Image placement error from mask height with an oblique chief ray

A reflective mask is lit at an angle, and its light leaves at an angle. If a patch of the mask sits at the wrong height, its image on the wafer moves sideways. This guide derives that movement, first with a ray and then with waves, so that the diffraction of a thick mask is included. At each "Predict" line, stop and write down your answer before reading on.

1. Premises and conventions

Coordinates. The nominal mask plane is z = 0, and z points along the mask normal towards the projection optics. The y axis is the direction of the mask that is demagnified by M. The x axis is perpendicular to y and z.

Chief ray. The plane of incidence is the yz plane. The chief ray leaves the mask at an angle θ to the normal and travels towards +y, with direction (sin θ, cos θ) in the yz plane. The illumination that belongs to it arrives with direction (sin θ, −cos θ).

Height error. A patch of the mask is displaced along z by h, with h > 0 towards the optics. The patch stays flat and parallel to the nominal plane, and its pattern does not move along x or y. The patch is wide enough that the image point under study receives its light from inside the patch.

Projection optics. The optics image the plane z = 0 onto a fixed wafer plane without aberration. The wafer coordinate Y is oriented so that a mask point y in the nominal plane has its image at Y = y/M. On the wafer side the chief ray is normal to the wafer.

Light. The wavelength is λ, k = 2π/λ, and fields vary in time as exp(−iωt). The source consists of mutually incoherent points, each of which sends a plane wave to the mask.

2. A ray picture

Consider a pattern point at lateral position y₀. With the height error it lies at (y₀, h).

Predict: the optics still look at the plane z = 0. Where in that plane does the displaced point appear to be?

Follow the outgoing chief ray backwards from the point. Along this ray y changes by tan θ for each unit of z. Going from z = h back to z = 0 therefore changes y by −h tan θ, and the ray crosses the nominal plane at

y = y₀ − h tan θ.   (1)

Beyond the mask, this ray is the same as one from a point at y₀ − h tan θ in the nominal plane. It reaches the wafer at

Y = y₀/M − h tan θ/M.   (2)

The ray picture thus gives a displacement −h tan θ/M.

Predict: the light meets the mask obliquely both on the way in and on the way out. Should the answer be doubled?

Test the idea with an incident ray aimed at the origin. Its path is y = −z tan θ, so it meets the raised surface at y = −h tan θ. After specular reflection, its backward extension crosses z = 0 at y = −2h tan θ. This doubled distance is the displacement of a reflected ray that is labelled by where it was aimed. But the ray has struck a different part of the pattern, namely the part at −h tan θ. Relative to that part, its crossing point is displaced by −h tan θ, in agreement with (1). The pattern is attached to the mask, so the displacement of its image carries the factor one.

One ray does not settle what happens to an image formed by many diffraction orders. The next sections do that.

3. What the height error does to each diffraction order

Let the pattern be periodic along y, with lines parallel to x. Take one source point, and let b₀ be the direction cosine of its incident wave along y. The incident wave is

exp[ik(b₀y − c₀z)], with c₀ = √(1 − b₀²).

At zero height error, the field above all mask structures is a sum of outgoing orders:

Σₙ aₙ exp[ik(bₙy + cₙz)], with cₙ = √(1 − bₙ²).   (3)

The complex amplitudes aₙ contain everything the absorber and the multilayer do to the light, including shadowing and phase errors of a thick mask. No thin-mask assumption has been made.

Predict: the patch moves up by h. Which quantities in (3) change?

Rewrite the incident wave in terms of the height z − h above the displaced patch:

exp[ik(b₀y − c₀z)] = exp(−ikc₀h) · exp[ik(b₀y − c₀(z − h))].

Seen from the patch, this is the former incident wave times a constant phase. Maxwell's equations are linear, and in vacuum they do not change under a translation along z. The response is therefore the former response, translated by h and multiplied by the same constant:

exp(−ikc₀h) Σₙ aₙ exp[ik(bₙy + cₙ(z − h))].   (4)

The amplitudes aₙ are unchanged. The factor exp(−ikc₀h) comes from the way in and is common to all orders of this source point. It disappears when the intensity is formed. The factor exp(−ikcₙh) comes from the way out and differs from order to order. This is the wave version of the factor one: the way out moves the image, while the way in changes a common phase.

To find what the optics image, continue the propagating orders in (4) to z = 0. If h > 0, this is a virtual field, in the same sense as the backward extension of the ray in section 2.

4. The phase across the pupil

Measure each order from the chief ray by its pupil coordinate

u = b − sin θ.

The order at u acquires the phase

Φ(u) = −kh √(1 − (sin θ + u)²).   (5)

Predict: which part of Φ(u) moves an image sideways: the constant, the linear or the quadratic part?

Expand (5) about u = 0. The first derivative is

Φ′(u) = kh (sin θ + u)/√(1 − (sin θ + u)²), so Φ′(0) = kh tan θ.

Differentiating once more gives Φ″(0) = kh/cos³θ. Hence

Φ(u) = −kh cos θ + kh tan θ · u + kh u²/(2 cos³θ) + terms of third and higher order in u.   (6)

The constant has no effect on the intensity. The linear term is proportional to tan θ and would vanish for a chief ray normal to the mask. The quadratic term is even in u and acts as defocus.

5. From pupil phase to wafer displacement

In the nominal plane, an order at u varies as exp(iku y) once the common chief-ray factor exp(ik sin θ · y) is removed. The optics remove this factor by bringing the chief ray to normal incidence on the wafer. Since y = MY, the same order varies on the wafer as exp(ikMuY). For one field component and one source point, the wafer field is

E(Y) = Σₙ Pₙ aₙ exp[ikMuₙY + iΦ(uₙ)],   (7)

apart from a common phase. Here Pₙ is the pupil transmission, which is zero for blocked orders and does not depend on h.

Predict: insert the linear part of Φ. Can it be absorbed into Y?

It can, because both terms in the exponent are proportional to uₙ:

kMuₙY + kh tan θ · uₙ = kMuₙ (Y + h tan θ/M).   (8)

Every order sees the same shifted coordinate. If E₀(Y) is the field without height error, the linear phase turns it into E₀(Y + h tan θ/M). A feature that was at Y₀ now satisfies Y + h tan θ/M = Y₀, so it is found at Y₀ − h tan θ/M. The displacement is

ΔY = −h tan θ/M.   (9)

This agrees with the ray result (2). The amplitudes aₙ were arbitrary, so a placement error already produced by the thick mask remains, and (9) is added to it.

Next, sum over the source. The expansion (6) was made about the pupil centre, not about the direction of a particular source point. The linear coefficient is therefore the same for all source points. Their intensities undergo the same translation, and so does their sum. The same holds for the sum over field components.

6. What the quadratic term does

Result (9) follows from the linear phase. It remains to ask whether defocus can add a displacement of its own.

Predict: take a pattern and a source that are both symmetric about the chief ray. Can an even pupil phase choose between +Y and −Y?

Let the source points come in pairs of equal strength at pupil coordinates +σ and −σ. Let the pupil be symmetric, and let the amplitude of order n from +σ equal that of order −n from −σ. An even phase takes equal values at σ + nw and −σ − nw, where w is the spacing of the orders. Replacing σ by −σ and n by −n in (7) therefore gives the same sum with Y replaced by −Y. The two intensities are mirror images, and their sum is symmetric about Y = 0. Under these symmetry conditions, the quadratic term changes the shape of the image but leaves its centre of symmetry in place.

Without these conditions, defocus can act together with an asymmetry of the mask or source. Equation (9) then states the part of the displacement due to the linear phase.

7. A check that keeps all powers of u

The expansion can be avoided for three orders. Let the source point lie on the chief ray, and let the pupil pass u = 0 and u = ±w. Take real, positive amplitudes a₀ and a₁, with a₁ the same for both side orders. Define

C₊ = √(1 − (sin θ + w)²) and C₋ = √(1 − (sin θ − w)²).

Split the phases of the side orders into even and odd parts, Φ(±w) = G ± O. The wafer field is then

E(Y) = a₀ exp(iΦ(0)) + 2a₁ exp(iG) cos(kMwY + O).   (10)

Predict: where is the centre of the bright line that was at Y = 0?

With D = G − Φ(0) and q = cos(kMwY + O), the intensity is

|E|² = a₀² + 4a₀a₁ q cos D + 4a₁² q².

If cos D > 0, its largest value is reached at q = 1. The bright line is therefore centred at kMwY + O = 0, or Y = −O/(kMw).

The odd phase follows from (5):

O = (kh/2)(C₋ − C₊).

The difference of squares is C₋² − C₊² = 4w sin θ. Dividing by C₋ + C₊ gives C₋ − C₊ = 4w sin θ/(C₋ + C₊), and so

ΔY = −(h/M) · 2 sin θ/(C₊ + C₋).   (11)

As w tends to zero, C₊ + C₋ tends to 2 cos θ, and (11) becomes (9). For finite w, the cosine of the chief ray angle is replaced by the mean cosine of the two side orders.

8. Direction of the displacement in an anamorphic system

An anamorphic system has different demagnifications Mx and My along x and y. So far the plane of incidence has contained the y axis, and M has meant My. Now let the plane of incidence make an angle φ with the x axis.

Predict: does the image still move along the plane of incidence?

The chief ray has the lateral direction cosines sin θ cos φ and sin θ sin φ. Differentiating the phase −khc, where c is the direction cosine along z, gives the linear coefficients kh tan θ cos φ along x and kh tan θ sin φ along y. Repeating step (8) for each axis yields

ΔX = −h tan θ cos φ/Mx and ΔY = −h tan θ sin φ/My.   (12)

For φ = 90° the displacement lies along Y and equals (9). For an oblique φ and Mx ≠ My, the ratio ΔY/ΔX is (Mx/My) tan φ instead of tan φ. The wafer displacement is then turned away from the direction of the plane of incidence.

9. Correcting a known height error

Return to φ = 90° and suppose h is known before the pattern is written.

Predict: in which direction should the pattern be moved on the mask?

Write a feature intended for y₀ at y₀ + h tan θ. By (1), its apparent position in the nominal plane is y₀ + h tan θ − h tan θ = y₀. The linear displacement is cancelled. The quadratic phase remains, because a lateral move of the pattern adds a phase linear in u.

10. Numerical illustration: the 8x direction

Take the 8x direction of an anamorphic scanner, with M = 8 and a chief ray angle of 5° in the yz plane. A mask patch is 50 nm too high, towards the optics.

Predict: estimate the wafer displacement and its sign before you continue.

In the nominal mask plane, the pattern appears displaced by h tan θ = 4.37 nm towards −y. Division by M gives a wafer displacement of

|ΔY| = 0.547 nm, towards −Y.

The sensitivity is tan θ/M, or 10.9 pm of wafer displacement per nm of mask height. To correct this patch, its pattern is written 4.37 nm towards +y.

Now compare this with (11) for a grating of 32 nm pitch on the wafer, at a wavelength of 13.5 nm. The model has a clear, unobstructed pupil with an assumed wafer-side numerical aperture of 0.55. Its order amplitudes are assumed to be a₀ = 1 and a₁ = 0.5. The order spacing at the mask is w = λ/(M × pitch) = 0.0527. This is less than the pupil half-width NA/M = 0.0688, so the three orders pass.

How much of the phase across this pupil shifts the image, and how much defocuses it? The plot shows Φ(u) − Φ(0) from (5) with its linear and quadratic parts from (6), for h = 50 nm, θ = 5° and λ = 13.5 nm; the vertical lines mark the two side orders. At both side orders the linear part is the larger in magnitude, while the quadratic part raises the phase equally on the two sides and so bends the full curve away from the straight line.

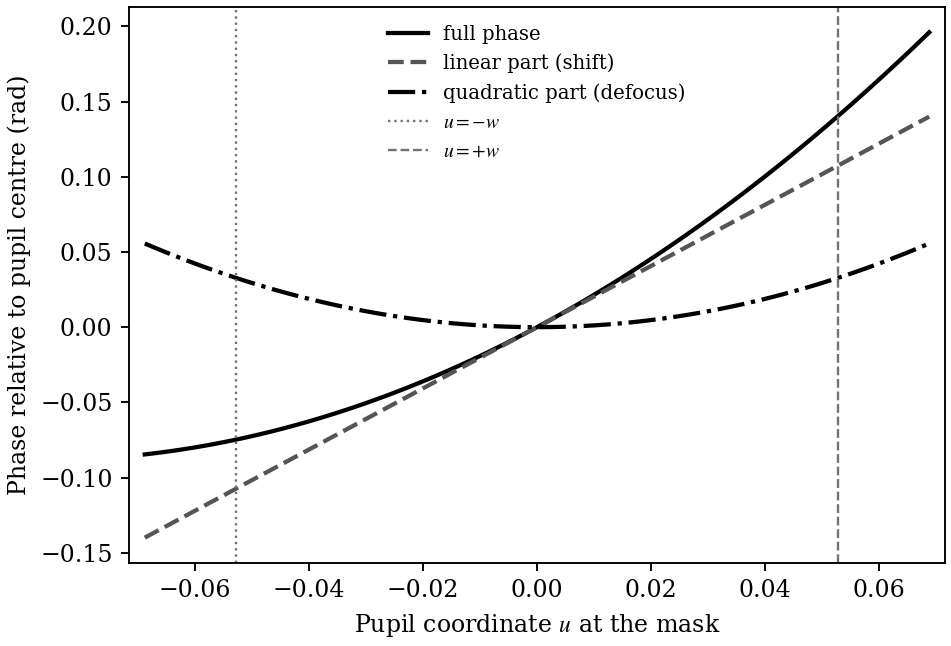

Equation (11) gives a displacement of 0.5476 nm towards −Y, compared with 0.5468 nm from (9). The two magnitudes differ by 0.14 percent. For this model grating, the single factor tan θ/M therefore reproduces the three-order displacement to within 0.200 percent.